# Convergence of repeated correction

Many problems in physics contain a loop: a field creates charge, and the charge alters the field. One way to solve them is to assume a value, calculate the response, and feed the result back in.

An empty spherical void in an insulator is a simple example. Far away, the field is $E_0$. Bound charge on the void's wall adds an extra field $x$ inside, but weakens the field that polarizes the solid at the poles of the void by $2x$. For a linear solid of relative permittivity $\varepsilon$, with a sharp wall carrying no free charge, each correction reads

$$x_n=\frac{\varepsilon-1}{3}\,(E_0-2x_{n-1}),\qquad x_0=0.$$

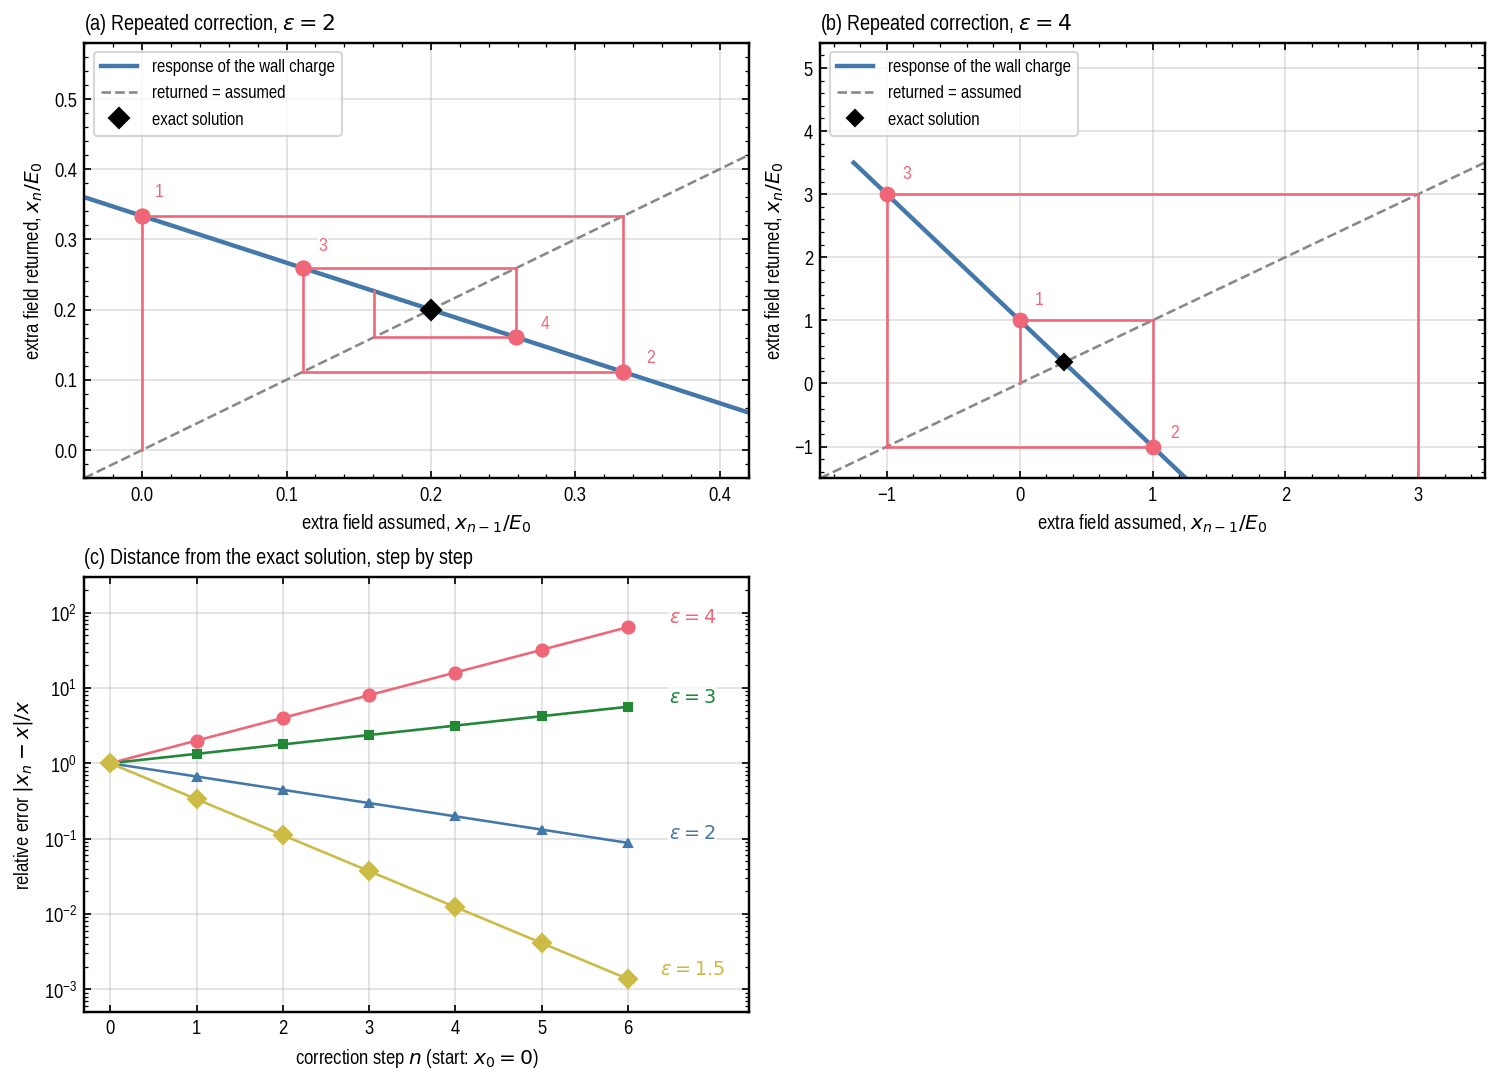

In panels (a) and (b), a vertical step to the blue line calculates the response. A horizontal step to the dashed line makes that response the next assumption. The solution lies where the lines cross. The numbered points fall alternately to its left and right, because the blue line slopes downwards: too large an assumed field returns too small a one.

**The law.** Each correction multiplies the distance from the solution by the slope of the blue line,

$$s=-\frac{2(\varepsilon-1)}{3}.$$

The corrections converge if $|s|<1$, which here means $\varepsilon<2.5$. At exactly 2.5 they would alternate for ever between $0$ and $E_0/2$.

A constant factor per step gives a straight line on the logarithmic axis of panel (c). The factor can be recovered from the end of a line: read the error at the last green square and take its sixth root. The result should be close to $4/3$, the value of $|s|$ for $\varepsilon=3$.

Divergence belongs to the procedure, not to the void. The steps are not moments in time, and panel (b) still has a crossing, at a perfectly ordinary field.

**Using the law on a new case.** Suppose that for $\varepsilon=4$ each new assumption is the average of the old assumption and the returned field. The response is $E_0-2x$, so the rule becomes

$$x_{\rm new}=\frac{x+(E_0-2x)}{2}=\frac{E_0-x}{2}.$$

The crossing has not moved, since averaging two equal values changes nothing. The slope, however, is now $-\tfrac12$, and the corrections converge: $0,\ 0.5,\ 0.25,\ 0.375,\dots$ in units of $E_0$, closing in on the black diamond of panel (b).

In panel (c), this calculation would be the mirror image of the $\varepsilon=4$ line, reflected in the level $10^0$. It would fall more steeply than the line for $\varepsilon=2$, which needs no averaging to converge. Such averaging, called *mixing*, is widely used in self-consistent calculations of electrons in atoms and solids.